Appendix A. Logarithmic nitrogen loss during post-nitridation annealing

A.1 Premises and conventions

The system is a model film of nitrided silicon dioxide on silicon, annealed in oxygen after the nitrogen has been introduced. Amounts of nitrogen are numbers of atoms per unit area, summed over the thickness of the film. N(t) is the amount still bound at time t, N₀ = N(0) is the initial amount, and ΔN(t) = N₀ − N(t) is the areal loss, counted positive. T is the absolute temperature, k is Boltzmann's constant, energies are per atom, and ln is the natural logarithm. The derivation uses five premises.

P1. Independent sites. Each nitrogen atom occupies a site characterised by one barrier E, the activation energy of the step that frees the atom. The barrier of a site stays fixed during the anneal, whatever happens at other sites, and bound atoms do not move from site to site.

P2. Constant energy density. At t = 0 the amount of nitrogen with barriers between E and E + dE is g dE. The density g, a number per unit area and unit energy, is constant between the limits E₁ and E₂, with 0 < E₁ < E₂, and is zero outside them. Hence

N₀ = g(E₂ − E₁).   (A1)

P3. First-order release. A bound atom with barrier E is freed with the probability per unit time

κ(E) = ν exp(−E/kT).   (A2)

The prefactor ν is the same for all sites and is independent of time and temperature. The supply of oxygen is constant in time and the same at all sites, and any part that oxygen takes in the freeing step is contained in ν and E.

P4. Release-limited loss. A freed atom leaves the film without delay and without being bound again, and no nitrogen enters the film during the anneal. The amount lost therefore equals the amount released.

P5. Isothermal anneal. The temperature has the constant value T from t = 0 onward, and no nitrogen is released before that time.

The quantities g, E₁, E₂ and ν are assumed parameters of the model.

A.2 The loss as an integral over barriers

Let n(E, t) dE be the amount still bound at time t with barriers between E and E + dE. By P1 no atoms pass between different barriers, and by P4 no site is refilled. Release is thus the one process that changes n, and P3 gives a separate equation for each E:

∂n/∂t = −κ(E) n.   (A3)

By P5 the coefficient κ(E) is constant in time, so the solution is an exponential decay. With the initial value n(E, 0) = g from P2 it reads, for E₁ ≤ E ≤ E₂,

n(E, t) = g S(E, t),   S(E, t) = exp[−νt exp(−E/kT)].   (A4)

S is the fraction of the atoms with barrier E that survive to time t, and 1 − S is the fraction released. Adding the released amounts over all barriers gives

ΔN(t) = g ∫ from E₁ to E₂ of {1 − exp[−νt exp(−E/kT)]} dE.   (A5)

The integrand vanishes at t = 0, rises with t and tends to 1 as t → ∞. The loss therefore rises from zero towards g(E₂ − E₁), which is N₀ by (A1).

A.3 Reduction to a function of one variable

At a fixed time t > 0 take as the variable of integration w = κ(E)t = νt exp(−E/kT), the annealing time measured in mean lifetimes of a site with barrier E. Differentiation gives dw = −w dE/kT, or dE = −kT dw/w. The lifetimes of the most weakly and the most strongly bound atoms, and the values of w that belong to them, are

t₁ = ν⁻¹ exp(E₁/kT),   t₂ = ν⁻¹ exp(E₂/kT),
u₁ = t/t₁,   u₂ = t/t₂.   (A6)

Since E₁ < E₂, we have t₁ < t₂ and u₁ > u₂. As E rises from E₁ to E₂, w falls from u₁ to u₂. The minus sign in dE is absorbed by exchanging the limits, and (A5) becomes

ΔN = gkT ∫ from u₂ to u₁ of [1 − exp(−w)] dw/w.   (A7)

The integrand tends to 1 as w → 0, so its integral from zero exists. Define

F(u) = ∫ from 0 to u of [1 − exp(−w)] dw/w.   (A8)

The integral in (A7) is the difference of two such integrals:

ΔN = gkT [F(u₁) − F(u₂)].   (A9)

Equation (A9) follows from P1 to P5 without further restriction on the time, and it will be called the full loss. Its scale is gkT, the amount of nitrogen initially bound within an energy interval of width kT.

A.4 The logarithm and Euler's constant

To separate the logarithmic growth of F we need two further integrals. The first is Euler's integral Γ(z) = ∫ from 0 to ∞ of w^(z−1) exp(−w) dw, valid for z > 0. Differentiating it at z = 1 and using the known value Γ′(1) = −γ, where γ = 0.5772 is Euler's constant, gives

∫ from 0 to ∞ of exp(−w) ln w dw = −γ.   (A10)

The second is the exponential integral, written G here and defined for u > 0 by

G(u) = ∫ from u to ∞ of exp(−w) dw/w.   (A11)

Integrate (A8) by parts, with ln w as the antiderivative of 1/w. The boundary term at w = 0 vanishes, because 1 − exp(−w) lies between 0 and w and because w ln w → 0. What remains is

F(u) = [1 − exp(−u)] ln u − ∫ from 0 to u of exp(−w) ln w dw.

The last integral is the complete integral (A10) minus its tail from u to ∞. A second integration by parts, with −exp(−w) as the antiderivative of exp(−w), gives for the tail

∫ from u to ∞ of exp(−w) ln w dw = exp(−u) ln u + G(u).

The integral from 0 to u therefore equals −γ − exp(−u) ln u − G(u). When this is inserted into the expression for F, the two terms in exp(−u) ln u cancel, leaving for every u > 0

F(u) = ln u + γ + G(u).   (A12)

Both functions have simple bounds. The integrand of (A8) lies between 0 and 1, because 0 < 1 − exp(−w) < w for w > 0. In (A11) the factor 1/w is smaller than 1/u throughout the interior of the range, and the integral of exp(−w) over that range is exp(−u). Consequently

0 < F(u) < u,   0 < G(u) < exp(−u)/u.   (A13)

A.5 The logarithmic law and its remainder

Define the release energy E* as the barrier whose lifetime equals the annealing time, κ(E*)t = 1. Let a and b be its distances from the two limits in units of kT:

E* = kT ln(νt),   a = (E* − E₁)/kT,   b = (E₂ − E*)/kT.   (A14)

Comparison with (A6) shows that u₁ = exp(a) and u₂ = exp(−b). When E* lies several kT inside both limits, u₁ is thus large and u₂ is small. We accordingly apply (A12) to F(u₁) in (A9) and leave F(u₂) as it stands:

ΔN = gkT [ln u₁ + γ + G(u₁) − F(u₂)].

By (A6), kT ln u₁ = kT ln(νt) − E₁. The loss therefore splits into two parts, ΔN = ΔN_log + R, of which the first is the logarithmic law

ΔN_log = g{kT[ln(νt) + γ] − E₁},   (A15)

and the second is the remainder

R = gkT [G(u₁) − F(u₂)].   (A16)

The two terms of R have opposite signs, and each is bounded by (A13). Dropping the negative term gives an upper bound on R, and dropping the positive term gives a lower bound:

−exp(−b) < R/(gkT) < exp[−a − exp(a)].   (A17)

The influence of the upper limit E₂ is thus bounded by an exponential of the margin b, and that of the lower limit E₁ by a double exponential of the margin a.

Inequality (A17) turns the phrase "several kT inside both limits" into a definite condition. Choose a tolerance ε with 0 < ε < 1/e, and require

a ≥ ln ln(1/ε),   b ≥ ln(1/ε).   (A18)

The first requirement gives u₁ ≥ ln(1/ε) > 1, so that exp(−u₁)/u₁ < ε. The second gives u₂ ≤ ε. Together they ensure |R| < εgkT. Since (A15) can be written ΔN_log = gkT(a + γ), the relative remainder |R|/ΔN_log is then smaller than ε/(a + γ). In terms of time, (A18) is the window

t₁ ln(1/ε) ≤ t ≤ εt₂.   (A19)

The sum a + b equals (E₂ − E₁)/kT at all times. The window therefore exists if the width of the distribution satisfies E₂ − E₁ ≥ kT[ln(1/ε) + ln ln(1/ε)]. Under P1 to P5 and within (A19), the areal loss is given by (A15) with an error smaller than εgkT.

A.6 The depletion front

The constant γ in (A15) can be traced to the shape of the survival fraction. With the reduced barrier x = (E − E*)/kT, equation (A4) becomes

S = exp[−exp(−x)].   (A20)

This function rises from 0 at large negative x to 1 at large positive x, and it equals 1/e at x = 0. It depends on E and t through x alone. The boundary between emptied and occupied sites is therefore a front of fixed shape on the energy axis, which moves with E* and advances by kT ln 10 for each tenfold increase of the time. Because g is constant, equal advances release equal amounts as long as the front is clear of both limits, and the loss is linear in ln t.

Suppose that E₁ < E* < E₂, and compare the front with a sharp step at E*, for which the loss would be g(E* − E₁). The step omits the atoms with barriers above E* that have already left, and it counts as lost the atoms with barriers below E* that are still bound. The substitution of Section A.3, in which E* corresponds to w = 1, gives these two amounts as

g ∫ from E* to E₂ of (1 − S) dE = gkT [F(1) − F(u₂)],
g ∫ from E₁ to E* of S dE = gkT [G(1) − G(u₁)].

The full loss is the loss of the step plus the first amount minus the second. The constants are F(1) = 0.7966 and G(1) = 0.2194, and (A12) at u = 1 shows that their difference is γ. With (A16),

ΔN = g(E* − E₁) + γgkT + R,   (A21)

which reproduces (A15) and its remainder. The term γgkT is thus the excess of early departures above E* over late survivors below it, for a front clear of both limits. The sharp step that gives the same loss as (A15) lies at E* + γkT.

A.7 Dependence on time and temperature

The rate of loss follows from (A9). By (A8) the derivative of F is [1 − exp(−u)]/u, and by (A6) du₁/dt = u₁/t and du₂/dt = u₂/t. The chain rule gives

r(t) = dΔN/dt = (gkT/t) [exp(−u₂) − exp(−u₁)].   (A22)

The bracket lies between 0 and 1, so r(t) < gkT/t for all t > 0. Within the window (A19), exp(−u₂) > 1 − ε and exp(−u₁) ≤ ε, so the bracket exceeds 1 − 2ε. The rate there equals gkT/t with a relative error below 2ε, a value that contains neither ν nor the limits of the distribution.

Collecting the constants of (A15) under the logarithm gives

ΔN_log = gkT ln(t/t₀),   t₀ = ν⁻¹ exp(E₁/kT − γ).   (A23)

As a function of ln t, the law is a straight line of slope gkT that extrapolates to zero loss at t₀. At a known temperature the slope determines g, and the intercept determines one combination of ν and E₁. Since ln(νt₀) = E₁/kT − γ, the intercepts at two temperatures determine ν and E₁ separately. The upper limit E₂ does not appear in (A23); it follows from (A1) when N₀ is known.

At fixed time, (A15) is linear in T with the slope gk[ln(νt) + γ]. At fixed temperature, multiplying the time by a factor m adds gkT ln m to the loss. Equating the two changes gives the rise in temperature that has the same effect as the longer anneal,

δT = T ln m/[ln(νt) + γ],   (A24)

provided that the longer anneal and the hotter anneal each lie within their own window (A19).

The full loss also fixes the behaviour on either side of the window. For w > 0 the integrand of (A7) lies between 1 − w/2 and 1. Integrating these bounds from u₂ to u₁ gives

1 − (u₁ + u₂)/4 < ΔN/[gkT(u₁ − u₂)] < 1.   (A25)

For t ≪ t₁ the left side approaches 1, and the loss is gkT(1/t₁ − 1/t₂)t, linear in time. For long times, apply (A12) to both terms of (A9). The constants γ cancel, and the logarithms combine to gkT ln(u₁/u₂) = g(E₂ − E₁) = N₀. The amount still bound is therefore

N(t) = gkT [G(u₂) − G(u₁)].   (A26)

By (A13) this is smaller than gkT exp(−u₂)/u₂, which tends to zero for t ≫ t₂. The logarithmic law thus connects an initial linear loss with the final exhaustion of the bound nitrogen.

A.8 A condition for release-limited loss

Premise P4 can be given a quantitative form by allowing a delay between release and escape. Let freed atoms enter a mobile population M(t), again per unit area, from which they leave the film by a first-order process with an assumed mean time τ. They are still not bound again, so (A3) and the released amount ΔN are unchanged, while the amount that has left the film is ΔN − M. The balance of the mobile population is dM/dt = r − M/τ, with M(0) = 0. Multiplying by exp(t/τ) and integrating gives

M(t) = ∫ from 0 to t of r(s) exp[−(t − s)/τ] ds.   (A27)

Split this integral at s = t/2. In the first half the exponential is at most exp(−t/(2τ)), and the integral of r is smaller than ΔN(t). In the second half (A22) gives r(s) < 2gkT/t, and the integral of the exponential is smaller than τ. Adding the two bounds gives

0 < M(t) < ΔN exp(−t/(2τ)) + 2gkT τ/t.   (A28)

Both terms vanish as τ/t → 0. Within the window (A19), where ΔN is of the order of gkT or larger, the condition τ ≪ t therefore suffices for the loss to be release-limited.

A.9 Numerical illustration

Consider an anneal of 30 s in O₂ at 1000 °C, that is, at T = 1273.15 K, with release-limited loss. The assumed parameters of the model film are an initial nitrogen content N₀ = 10¹⁵ cm⁻², barrier limits E₁ = 3.0 eV and E₂ = 5.0 eV, and a prefactor ν = 10¹³ s⁻¹. All results below are those of this model.

The thermal energy is kT = 0.1097 eV. Equation (A1) gives g = 5.00 × 10¹⁴ cm⁻² eV⁻¹, so the scale of the loss is gkT = 5.49 × 10¹³ cm⁻². At the end of the anneal ln(νt) = 33.33, and the release energy is E* = 3.657 eV. Its margins from the two limits are a = 5.99 and b = 12.2.

For a tolerance ε = 0.01, condition (A18) demands a ≥ 1.53 and b ≥ 4.61, and both demands are met. The limiting lifetimes are t₁ = 0.0751 s and t₂ = 6.20 × 10⁶ s, so the window (A19) extends from 0.346 s to 6.20 × 10⁴ s.

The equivalent sharp step lies at E* + γkT = 3.721 eV, and (A15) gives

ΔN_log = g(E* + γkT − E₁) = 3.60 × 10¹⁴ cm⁻².

Of this amount, the term γgkT contributes 3.17 × 10¹³ cm⁻², or 8.8 %. By (A17) the remainder is smaller in magnitude than 2.7 × 10⁸ cm⁻², a fraction 7.4 × 10⁻⁷ of the loss. The table compares the full loss (A9) with the law (A15) at four times during the anneal, and gives the remainder (A16).

t (s)     ΔN (cm⁻²)        ΔN_log (cm⁻²)     R/(gkT)
0.1     5.446 × 10¹³     4.739 × 10¹³     0.13
1     1.737 × 10¹⁴     1.737 × 10¹⁴     −4.6 × 10⁻⁸
10     3.000 × 10¹⁴     3.000 × 10¹⁴     −1.6 × 10⁻⁶
30     3.603 × 10¹⁴     3.603 × 10¹⁴     −4.8 × 10⁻⁶

The first time precedes the window, and there the law falls short of the full loss by more than εgkT. The other three times lie inside the window, and their remainders are within the tolerance. Between the second and third rows the time grows tenfold and the loss grows by gkT ln 10 = 1.26 × 10¹⁴ cm⁻².

The step from the full loss (A9) to the logarithmic law (A15) drops the remainder R, and the figure shows its effect by plotting both against time for the same film at 1000 °C. Inside the window (A19) for ε = 0.01, marked by the vertical lines at 0.346 s and 6.20 × 10⁴ s, the two follow the same straight line to within εgkT. At shorter times the law falls below the full loss and turns negative before t₀ = 0.0422 s, while at longer times it keeps rising and the full loss levels off at N₀.

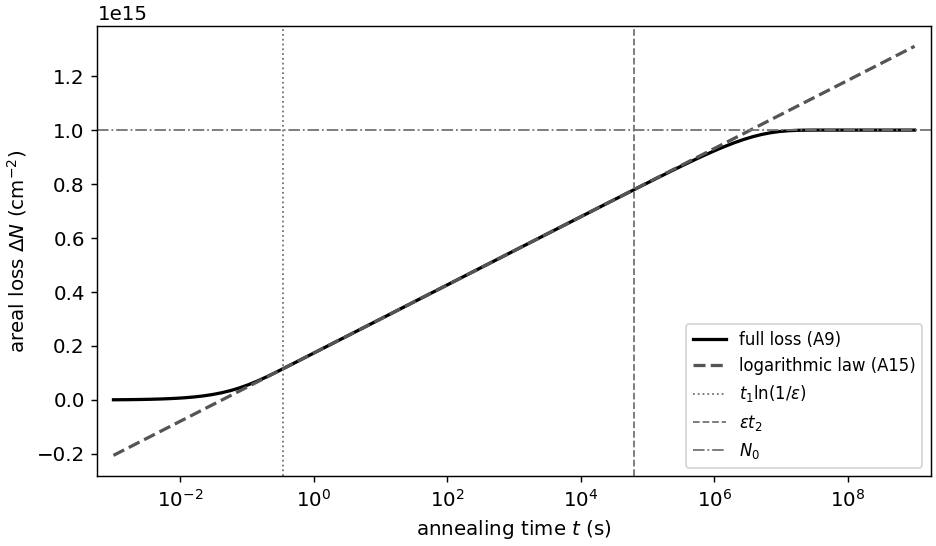

At the end of the anneal the rate (A22) is 1.83 × 10¹² cm⁻² s⁻¹. Doubling the time would remove a further 3.80 × 10¹³ cm⁻². By (A24) the same additional loss results from raising the temperature by 26.0 K at the original time, and both altered anneals lie within their windows. If escape is delayed by an assumed mean time τ = 0.1 s, (A28) limits the freed nitrogen still in the film to 0.10 % of the released amount.

With release-limited loss, the model film loses 36.0 % of its nitrogen in the 30 s anneal at 1000 °C and retains 6.40 × 10¹⁴ cm⁻².